\section{Spontaneous buckling and charge transfer of a surface dimer}

Two surface atoms, 1 and 2, form a dimer. Each carries one dangling-bond orbital, and the two orbitals are orthonormal and together hold two electrons. The buckling coordinate $x=z_2-z_1$ is the height of atom 2 above atom 1. In the basis (orbital 1, orbital 2) the one-electron Hamiltonian is
\begin{equation}
H=\begin{pmatrix} s & -t\\ -t & -s\end{pmatrix},\qquad s=Lx,
\label{eq:H}
\end{equation}
with hopping $t>0$ and coupling $L>0$, both independent of $x$. The orbital of the raised atom thus moves down in energy and that of the lowered atom moves up. The rest of the dimer and its back bonds contribute the elastic energy $Kx^2/2$ with $K>0$. Electrons are treated as independent, the ions as classical, and the temperature as zero. Charge transfer is counted in electrons.

\subsection*{Problem 1: Charge and bond order at fixed tilt}

Find the levels, the electron number on each atom and the $\pi$ bond order for a given $x$.

\paragraph{Solution.} Squaring the matrix in \eqref{eq:H} gives $H^2=\varepsilon^2\mathbf{1}$ with
\begin{equation}
\varepsilon=\sqrt{t^2+s^2}.
\label{eq:eps}
\end{equation}
Since $H$ has zero trace, its levels are $-\varepsilon$ (bonding) and $+\varepsilon$ (antibonding). The projectors on these two orbitals are
\begin{equation}
P=\tfrac12\left(\mathbf{1}-H/\varepsilon\right),\qquad
Q=\tfrac12\left(\mathbf{1}+H/\varepsilon\right).
\label{eq:proj}
\end{equation}
In the ground state both electrons occupy the bonding orbital, so the atomic populations are $n_i=2P_{ii}$:
\begin{equation}
n_1=1-\delta,\qquad n_2=1+\delta,\qquad \delta=\frac{s}{\varepsilon}.
\label{eq:delta}
\end{equation}
Relative to the flat dimer, $\delta$ electrons have moved from atom 1 to atom 2, and the populations differ by $2\delta$. The bond order is
\begin{equation}
p=2P_{12}=\frac{t}{\varepsilon},\qquad p^2+\delta^2=1.
\label{eq:p}
\end{equation}
Charge transfer is therefore paid for in $\pi$ bond order.

\subsection*{Problem 2: The condition for buckling}

Find the minima of the total energy as a function of $x$.

\paragraph{Solution.} Two electrons at $-\varepsilon$ and the elastic term give
\begin{equation}
E(x)=-2\sqrt{t^2+L^2x^2}+\tfrac12Kx^2 .
\label{eq:E}
\end{equation}
With the energy scale
\begin{equation}
\varepsilon_0=\frac{2L^2}{K}
\label{eq:e0}
\end{equation}
the derivative takes the form
\begin{equation}
E'(x)=Kx\left(1-\frac{\varepsilon_0}{\varepsilon}\right).
\label{eq:dE}
\end{equation}
By \eqref{eq:eps}, $\varepsilon$ equals $t$ at $x=0$ and grows with $|x|$. Two cases follow.

If $t\ge\varepsilon_0$, the bracket is positive for every $x\neq0$. The energy rises on both sides of $x=0$, and the flat dimer is the single minimum.

If $t<\varepsilon_0$, the bracket is negative near $x=0$ and changes sign where $\varepsilon=\varepsilon_0$. The flat dimer is then a maximum, and there are two equal minima at $x=\pm x_0$ with
\begin{equation}
x_0=\frac{\sqrt{\varepsilon_0^2-t^2}}{L}.
\label{eq:x0}
\end{equation}
The dimer buckles spontaneously when
\begin{equation}
2L^2>Kt .
\label{eq:cond}
\end{equation}
The curvature at the flat geometry shows the same competition:
\begin{equation}
E''(0)=K-\frac{2L^2}{t}=K\left(1-\frac{\varepsilon_0}{t}\right).
\label{eq:curv}
\end{equation}
A larger $t$ weakens the electronic softening and protects the flat dimer.

\subsection*{Problem 3: Charge transfer and energy gain}

For $t<\varepsilon_0$, find the charge transferred at the minimum and the energy gained by buckling.

\paragraph{Solution.} Take the minimum $x=+x_0$, where atom 2 is the upper atom. There $\varepsilon=\varepsilon_0$ and $s=\sqrt{\varepsilon_0^2-t^2}$, so \eqref{eq:delta} gives
\begin{equation}
\delta_0=\sqrt{1-\left(\frac{t}{\varepsilon_0}\right)^2}
=\sqrt{1-\left(\frac{Kt}{2L^2}\right)^2}.
\label{eq:d0}
\end{equation}
At $x=-x_0$ the atoms exchange roles, so in both minima the upper atom gains the electrons. For $t\ge\varepsilon_0$ the minimum is flat and $\delta_0=0$. The two branches join continuously at $t=\varepsilon_0$.

For the energy, $K/(2L^2)=1/\varepsilon_0$ turns the elastic term into $(\varepsilon_0^2-t^2)/\varepsilon_0$. Hence $E(x_0)=-\varepsilon_0-t^2/\varepsilon_0$, while $E(0)=-2t$. The gain is
\begin{equation}
B=E(0)-E(x_0)=\frac{(\varepsilon_0-t)^2}{\varepsilon_0}.
\label{eq:B}
\end{equation}
Along the coordinate $x$, $B$ is also the barrier between the two buckled states.

\subsection*{Problem 4: The Lewis acid-base pair}

A precursor orbital couples with matrix element $v$ to the dangling bond of one atom $i$ and is orthogonal to both dangling bonds. Compare the two atoms at fixed $x>0$ in second order in $v$, first for a filled donor orbital at energy $\varepsilon_D<\varepsilon$, then for an empty acceptor orbital at $\varepsilon_A>-\varepsilon$. The precursor level coincides with neither dimer level, and $|v|$ is small compared with all level separations.

\paragraph{Solution.} Mixing between two filled orbitals shifts them by opposite amounts in second order and leaves the total energy unchanged. What remains is the mixing of filled with empty orbitals. The donor pair mixes with the antibonding orbital, whose weight on atom $i$ is $Q_{ii}$. The bonding pair mixes with the acceptor, with weight $P_{ii}$. Including both spins,
\begin{equation}
\Delta E_D=-\frac{2v^2Q_{ii}}{\varepsilon-\varepsilon_D},\qquad
\Delta E_A=-\frac{2v^2P_{ii}}{\varepsilon_A+\varepsilon}.
\label{eq:lewis}
\end{equation}
From \eqref{eq:proj}, $Q_{11}=P_{22}=(1+\delta)/2$ and $Q_{22}=P_{11}=(1-\delta)/2$. The donor is stabilized more on the lower atom 1, which acts as the Lewis acid. The acceptor is stabilized more on the upper atom 2, which acts as the Lewis base. For equal $v$ and equal precursor level, the preferred atom gives the larger stabilization by the factor
\begin{equation}
\rho=\frac{1+\delta}{1-\delta}.
\label{eq:rho}
\end{equation}
A flat dimer with $s=0$ has $\rho=1$ and no acid-base distinction.

\subsection*{Problem 5: A model C(100) dimer with strong $\pi$ bonding}

A model dimer of the diamond C(100) kind has the assumed parameters $t=1.5$ eV, $L=2$ eV/\AA{} and $K=8$ eV/\AA$^2$. The results below belong to this model.

(a) Does the dimer buckle, and what stiffness does it retain?

(b) What changes if the hopping is reduced to an assumed 0.5 eV at the same $L$ and $K$?

(c) In the dimer of part (a), a neighbouring adsorbate raises the orbital energy of atom 1 by an assumed $u=0.1$ eV and lowers that of atom 2 by the same amount. How much charge moves?

\paragraph{Solution.} (a) The threshold from \eqref{eq:e0} is $\varepsilon_0=1$ eV. The hopping exceeds it, so \eqref{eq:cond} is not met. The dimer stays flat, $\delta_0=0$, its bond order is $p=1$, and neither atom is the acid or the base. This is the meaning of strong $\pi$ bonding in the model: $t>\varepsilon_0$. By \eqref{eq:curv}, the stiffness against buckling is 2.67 eV/\AA$^2$, reduced from $K$ by the electrons but still positive.

(b) The hopping now lies below $\varepsilon_0$, and the dimer buckles. Equations \eqref{eq:x0}, \eqref{eq:d0}, \eqref{eq:p}, \eqref{eq:B} and \eqref{eq:rho} give

\begin{center}
\begin{tabular}{ll}
height difference $x_0$ & 0.433 \AA\\
charge moved to the upper atom $\delta_0$ & 0.866 electrons\\
remaining bond order $p$ & 0.500\\
energy gain $B$ & 0.250 eV\\
acid-base factor $\rho$ & 13.9
\end{tabular}
\end{center}

Since $L$ and $K$ are unchanged, the loss of $\pi$ hopping alone turns the flat dimer into an acid-base pair.

Two equal wells flank the flat geometry at $t=0.5$ eV, whereas a single well is centred there at $t=1.5$ eV; between them, the curve for the threshold $t=\varepsilon_0$ has a broad, flat bottom. The curves show the energy \eqref{eq:E} relative to the flat dimer, $E(x)-E(0)$, with $L=2$ eV/\AA{} and $K=8$ eV/\AA$^2$ held fixed.

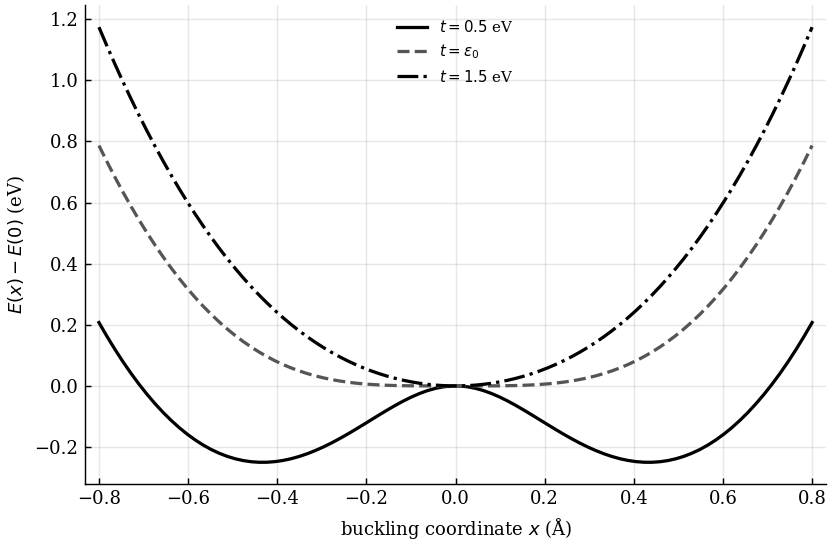

(c) The site energies are now $\pm s$ with $s=Lx+u$, and \eqref{eq:eps} to \eqref{eq:delta} hold with this $s$. Setting the derivative of $-2\varepsilon+Kx^2/2$ to zero gives
\begin{equation}
x=\frac{2L}{K}\,\delta,\qquad\text{so}\qquad s=\varepsilon_0\delta+u .
\label{eq:xu}
\end{equation}
Since $\delta=s/\varepsilon$ also means $s=t\delta/\sqrt{1-\delta^2}$, the transfer obeys
\begin{equation}
\frac{t\,\delta}{\sqrt{1-\delta^2}}-\varepsilon_0\delta=u .
\label{eq:bias}
\end{equation}
For $t>\varepsilon_0$ the left side increases steadily from $-\infty$ to $+\infty$ on $-1<\delta<1$, because its slope is at least $t-\varepsilon_0$. There is thus one solution. It is the energy minimum, since the energy grows without bound for large $|x|$. To first order in $u$,
\begin{equation}
\delta\simeq\frac{u}{t-\varepsilon_0}.
\label{eq:lin}
\end{equation}
The full equation \eqref{eq:bias} gives $\delta=0.190$ electrons and a tilt of $x=0.0948$ \AA. A dimer held at $x=0$ would transfer $u/\sqrt{t^2+u^2}=0.0665$ electrons, so the freedom to tilt enhances the response. The acid-base factor \eqref{eq:rho} becomes 1.47. In this strongly $\pi$-bonded dimer the acid-base pair is induced by the adsorbate: by \eqref{eq:bias}, $\delta$ returns to zero when $u$ does.